ELASTIC CROSS SECTION OF SPIN-POLARIZED ⁴⁰K NEAR THRESHOLD

PROBLEM (30 marks)

A gas of ⁴⁰K atoms, all in one internal state, is held at temperatures between 10 and 200 μK. Two atoms interact through a central potential that vanishes beyond a finite radius r₀ and leaves the internal state unchanged.

Data and model parameters:
• atomic mass m = 39.964 u (given)
• number density n = 1 × 10¹² cm⁻³, uniform and the same at each temperature (given)
• p-wave scattering volume V_p = 150 nm³ (assumed)
• s-wave scattering length a = 9 nm (assumed), for two comparison models

Comparison model D is a pair of distinguishable atoms, each of mass m. Comparison model B is a pair of identical bosons of mass m in one internal state. In both, δ₀ follows from a and all other phase shifts are zero. For the potassium pair, δ₁ follows from V_p and all phase shifts with odd l ≥ 3 are zero. V_p and a are independent of energy.

Conventions: E = ħ²k²/(2μ) is the energy of relative motion, μ = m/2 is the reduced mass, and θ is the scattering angle in the centre-of-mass frame. The cross section σ is the scattering rate of one pair in a box of volume L³, divided by v/L³, where v = ħk/μ is the relative speed.

(a) Express σ through the phase shifts for distinguishable atoms, identical bosons in one state and identical fermions in one state. [7]
(b) Derive the low-energy forms of δ₀ and δ₁, and from them the cross sections of the potassium pair and of models D and B. State the unitarity limits. [7]
(c) Evaluate the cross sections at E/k_B = 10, 50 and 200 μK. [4]
(d) Find the local exponent d ln σ/d ln E for the potassium pair and the energy at which σ is largest. [3]
(e) Which fraction of the scattered potassium pairs leaves within π/4 of the collision axis? [2]
(f) Find the thermally averaged cross section and the collision rate per atom at the three temperatures T equal to the values of E/k_B in (c). Up to which temperature is the averaged threshold law guaranteed to be within 1 % of the full average? [7]

SOLUTION

(a) Exchange symmetry and partial waves

For distinguishable atoms the relative wave function at large r is

ψ(r) = L^(−3/2) [exp(ikz) + f(θ) exp(ikr)/r].

The scattered wave carries the probability (v/L³) ∫|f|² dΩ outward per unit time. Division by v/L³ gives

σ_D = ∫ |f(θ)|² dΩ, over the full sphere.

A ⁴⁰K atom has an even number of nucleons and an odd number of electrons. Its total number of fermionic constituents is therefore odd, and the atom is a fermion. Two such atoms in the same internal state have a symmetric internal state, so their spatial wave function must be antisymmetric. For bosons in one state it must be symmetric.

Exchange of the atoms turns r into −r. It leaves the distance r unchanged and replaces z by −z and θ by π − θ. The normalized states are

ψ±(r) = [ψ(r) ± ψ(−r)]/√2,

with the upper sign for bosons and the lower sign for fermions. The factor 1/√2 is correct because exp(ikz) and exp(−ikz) are orthogonal in the box for k ≠ 0. The scattered amplitude is now [f(θ) ± f(π − θ)]/√2, and the same division by v/L³ gives

σ± = ½ ∫ |f(θ) ± f(π − θ)|² dΩ, over the full sphere.

The integrand has the same value at θ and π − θ. Hence σ± is also the integral of |f(θ) ± f(π − θ)|² over the half sphere 0 ≤ θ ≤ π/2, where each pair of opposite directions is counted once.

The partial-wave expansion is

f(θ) = (1/k) Σ (2l + 1) exp(iδ_l) sin δ_l P_l(cos θ).

Since P_l(−x) = (−1)^l P_l(x), the plus sign doubles the terms with even l and cancels those with odd l. The minus sign does the reverse. With ∫ P_l P_l′ dΩ = 4π/(2l + 1) for l = l′ and zero otherwise, the results are

distinguishable: σ_D = (4π/k²) Σ (2l + 1) sin² δ_l, all l
identical bosons: σ_B = (8π/k²) Σ (2l + 1) sin² δ_l, even l
identical fermions: σ_F = (8π/k²) Σ (2l + 1) sin² δ_l, odd l

The factor 8π = ½ · 2² · 4π combines the normalization ½ with the square of the doubled amplitude. The fermion sum has no s-wave term. With l = 1 alone, as the model prescribes,

σ_F = 24π sin² δ₁/k².

(b) Phase shifts near threshold

Outside r₀ the radial function is proportional to

R_l(r) = j_l(kr) − tan δ_l n_l(kr),

where the sign convention is n₀(x) = −cos x/x.

For l = 1 and small x, j₁(x) → x/3 and n₁(x) → −1/x². Therefore, at fixed r > r₀ and k → 0,

R₁ → (k/3) [r + 3 tan δ₁/(k³r²)].

The potential fixes the logarithmic derivative of the inner solution at r₀, and this derivative tends to its zero-energy value as k → 0. The zero-energy outer solution is a combination of r and 1/r². Its ratio of coefficients defines V_p, taken as finite:

R₁ ∝ r − 3V_p/r².

Comparison of the two brackets gives

tan δ₁ = −k³V_p.

Check with a hard sphere of radius b: the condition R₁(b) = 0 at zero energy gives V_p = b³/3. Directly, tan δ₁ = j₁(kb)/n₁(kb) → −(kb)³/3, which agrees.

For l = 0, j₀(x) → 1 and n₀(x) → −1/x, so R₀ → 1 + tan δ₀/(kr). The zero-energy solution R₀ ∝ 1 − a/r defines a, taken as finite, and gives

tan δ₀ = −ka.

These relations are the leading terms as k → 0. The model uses them with constant V_p and a over the whole energy range. The identity sin² δ = tan² δ/(1 + tan² δ) then gives

potassium pair: σ_F = 24π k⁴V_p²/(1 + k⁶V_p²)
model D: σ_D = 4π a²/(1 + k²a²)
model B: σ_B = 8π a²/(1 + k²a²)

The unitarity limits follow from sin² δ = 1. They are 24π/k² for the fermion p wave, 4π/k² for the s wave of distinguishable atoms and 8π/k² for the s wave of identical bosons.

For k³|V_p| ≪ 1 the fermion result becomes the threshold law. Because μ = m/2, k² = mE/ħ², and

σ_thr = 24π k⁴V_p² = 24π V_p² m²E²/ħ⁴.

This is proportional to E². Its unit is m⁻⁴ · (m³)² = m², as required. In the limit E → 0 the s-wave cross sections tend to the constants 4πa² and 8πa², while σ_F tends to zero.

(c) Values at three collision energies

At E/k_B = 10 μK the energy is E = 1.38 × 10⁻²⁸ J. With m = 6.636 × 10⁻²⁶ kg,

k = √(mE)/ħ
= √(6.636 × 10⁻²⁶ kg × 1.38 × 10⁻²⁸ J)/(1.055 × 10⁻³⁴ J s)
= 2.87 × 10⁷ m⁻¹
= 0.0287 nm⁻¹.

The p-wave parameter is

k³V_p = (0.0287 nm⁻¹)³ × 150 nm³ = 0.00355.

The threshold law gives

σ_thr = 24π × (0.0287 nm⁻¹)⁴ × (150 nm³)² = 1.15 nm².

The same steps at the other energies, together with the full formulas, give:

E/k_B = 10 μK
k = 0.0287 nm⁻¹; k³V_p = 0.00355
σ_thr = 1.15 nm²; σ_F = 1.15 nm²
σ_D = 954 nm²; σ_B = 1910 nm²; σ_F/σ_D = 0.00121

E/k_B = 50 μK
k = 0.0642 nm⁻¹; k³V_p = 0.0397
σ_thr = 28.8 nm²; σ_F = 28.7 nm²
σ_D = 763 nm²; σ_B = 1530 nm²; σ_F/σ_D = 0.0377

E/k_B = 200 μK
k = 0.128 nm⁻¹; k³V_p = 0.317
σ_thr = 461 nm²; σ_F = 418 nm²
σ_D = 436 nm²; σ_B = 872 nm²; σ_F/σ_D = 0.960

From the lowest to the highest energy σ_F grows by a factor of 363, whereas the E² law alone would give 400. The difference comes from the denominator 1 + k⁶V_p². These numbers belong to the model with the assumed V_p and a.

(d) Local exponent and maximum

Since E ∝ k², k⁴ ∝ E² and k⁶ ∝ E³. Differentiation of ln σ_F gives

d ln σ_F/d ln E = 2 − 3k⁶V_p²/(1 + k⁶V_p²) = 2 − 3 sin² δ₁.

The exponent is 2.000 at 10 μK, 1.995 at 50 μK and 1.726 at 200 μK.

It vanishes at sin² δ₁ = 2/3, that is, at k⁶V_p² = 2. It is positive below this point and negative above it, so the point is the maximum. Its energy is

E_max = (ħ²/m) (2/V_p²)^(1/3),
E_max/k_B = 542 μK.

This lies above 200 μK. Hence σ_F rises with energy throughout the interval of part (c). At the maximum, σ_F = 16π/k² = 1130 nm².

Toward low energy σ_F falls along the straight line of the threshold law while σ_D levels off, and beyond its maximum σ_F approaches the p-wave unitarity limit 24π/k². The cross sections are plotted against E/k_B on logarithmic axes, with V_p = 150 nm³ and a = 9 nm held fixed; the vertical line marks E_max/k_B.

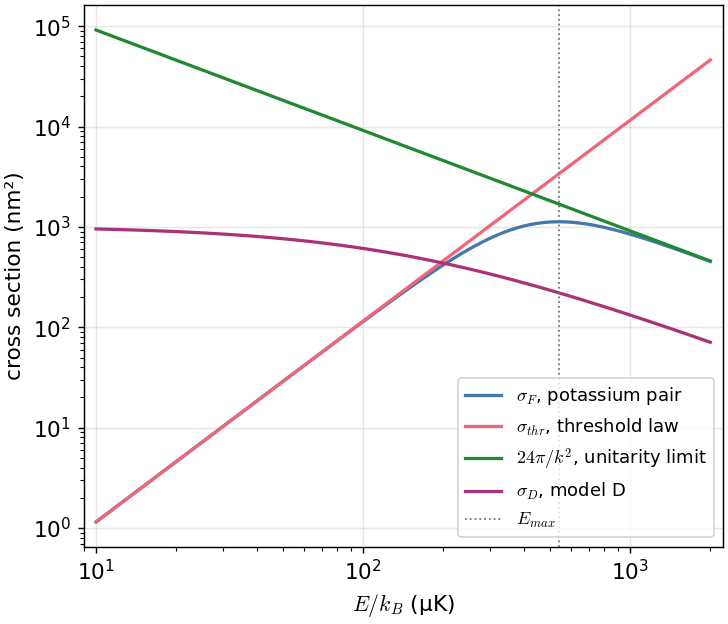

(e) Angular distribution

For the p wave, f(θ) − f(π − θ) = (6/k) exp(iδ₁) sin δ₁ cos θ. In the half-sphere convention,

dσ_F/dΩ = 36 sin² δ₁ cos² θ/k², 0 ≤ θ ≤ π/2.

The rate vanishes at θ = π/2. With c = cos θ, the fraction that leaves within π/4 of the axis is

∫ c² dc from 1/√2 to 1, divided by ∫ c² dc from 0 to 1
= 1 − 2^(−3/2) = 0.646.

For the isotropic s wave of model B the corresponding fraction is 1 − 2^(−1/2) = 0.293. Neither fraction depends on the energy.

(f) Thermal average and collision rate

The thermal wavelength λ = h/√(2πmk_BT) is largest at the lowest temperature. There nλ³ = 6.66 × 10⁻⁴, which is below 1/100. The relative speeds are therefore described by the Maxwell distribution, proportional to v² exp[−μv²/(2k_BT)].

An atom has N − 1 partners, and it scatters with each at the mean rate ⟨σ_F v⟩/L³. For N ≫ 1 the collision rate per atom is

Γ = n⟨σ_F v⟩ = n σ̄ v̄,

with σ̄ = ⟨σ_F v⟩/⟨v⟩ and

v̄ = ⟨v⟩ = √(8k_BT/(πμ)) = 4√(k_BT/(πm)).

Let x = E/(k_BT). Then v · v² dv ∝ x dx, and the normalized weight in σ̄ is x exp(−x) dx. Define k_T² = mk_BT/ħ² and y = k_T⁶V_p². Since k² = k_T²x,

σ̄ = 24π k_T⁴V_p² J(y),
J(y) = ∫ x³ exp(−x)/(1 + yx³) dx, from 0 to ∞.

For y → 0, J = 3! = 6. The averaged threshold law is

σ̄_thr = 6 · 24π k_T⁴V_p².

It is proportional to T². Because v̄ ∝ T^(1/2), the threshold rate at fixed density is proportional to T^(5/2). The factor 6 arises because the average of x² with this weight is 6: fast pairs contribute more strongly than a pair with E = k_BT.

Numerical integration of J gives:

T = 10 μK
J/6 = 0.9985; σ̄ = 6.90 nm²; v̄ = 10.3 cm s⁻¹; Γ = 0.710 s⁻¹

T = 50 μK
J/6 = 0.8763; σ̄ = 151 nm²; v̄ = 23.0 cm s⁻¹; Γ = 34.8 s⁻¹

T = 200 μK
J/6 = 0.2576; σ̄ = 712 nm²; v̄ = 46.0 cm s⁻¹; Γ = 328 s⁻¹

As a unit check for the first rate,

Γ = 1 × 10¹⁸ m⁻³ × 6.90 × 10⁻¹⁸ m² × 0.103 m s⁻¹ = 0.710 s⁻¹.

Between the lowest and highest temperatures Γ rises by a factor of 462. The T^(5/2) law would give 1790.

To bound the error of the averaged threshold law, use

1 − yx³ ≤ 1/(1 + yx³) ≤ 1.

Multiplication by x³ exp(−x) and integration give

6(1 − Cy) ≤ J(y) ≤ 6, with C = 6!/3! = 120.

A reduction of J by at most 1 % relative to 6 is thus guaranteed if Cy ≤ 1/100. To place the error within 1 % of the full average J itself, the condition is (6 − J)/J ≤ 1/100, or J/6 ≥ 100/101. The lower bound guarantees this if Cy ≤ 1/101. Since y = (mk_BT/ħ²)³V_p², the temperature limit is

T_lim = [ħ²/(mk_B)] [1/(101 C V_p²)]^(1/3) = 18.7 μK.

RESULT

For the spin-polarized fermion pair, σ_F = 24πk⁴V_p²/(1 + k⁶V_p²), with the threshold form 24πk⁴V_p² ∝ E². In the model, σ_F rises from 1.15 nm² at E/k_B = 10 μK to 418 nm² at 200 μK. The thermal collision rate per atom rises from 0.710 s⁻¹ to 328 s⁻¹ between the same two temperatures.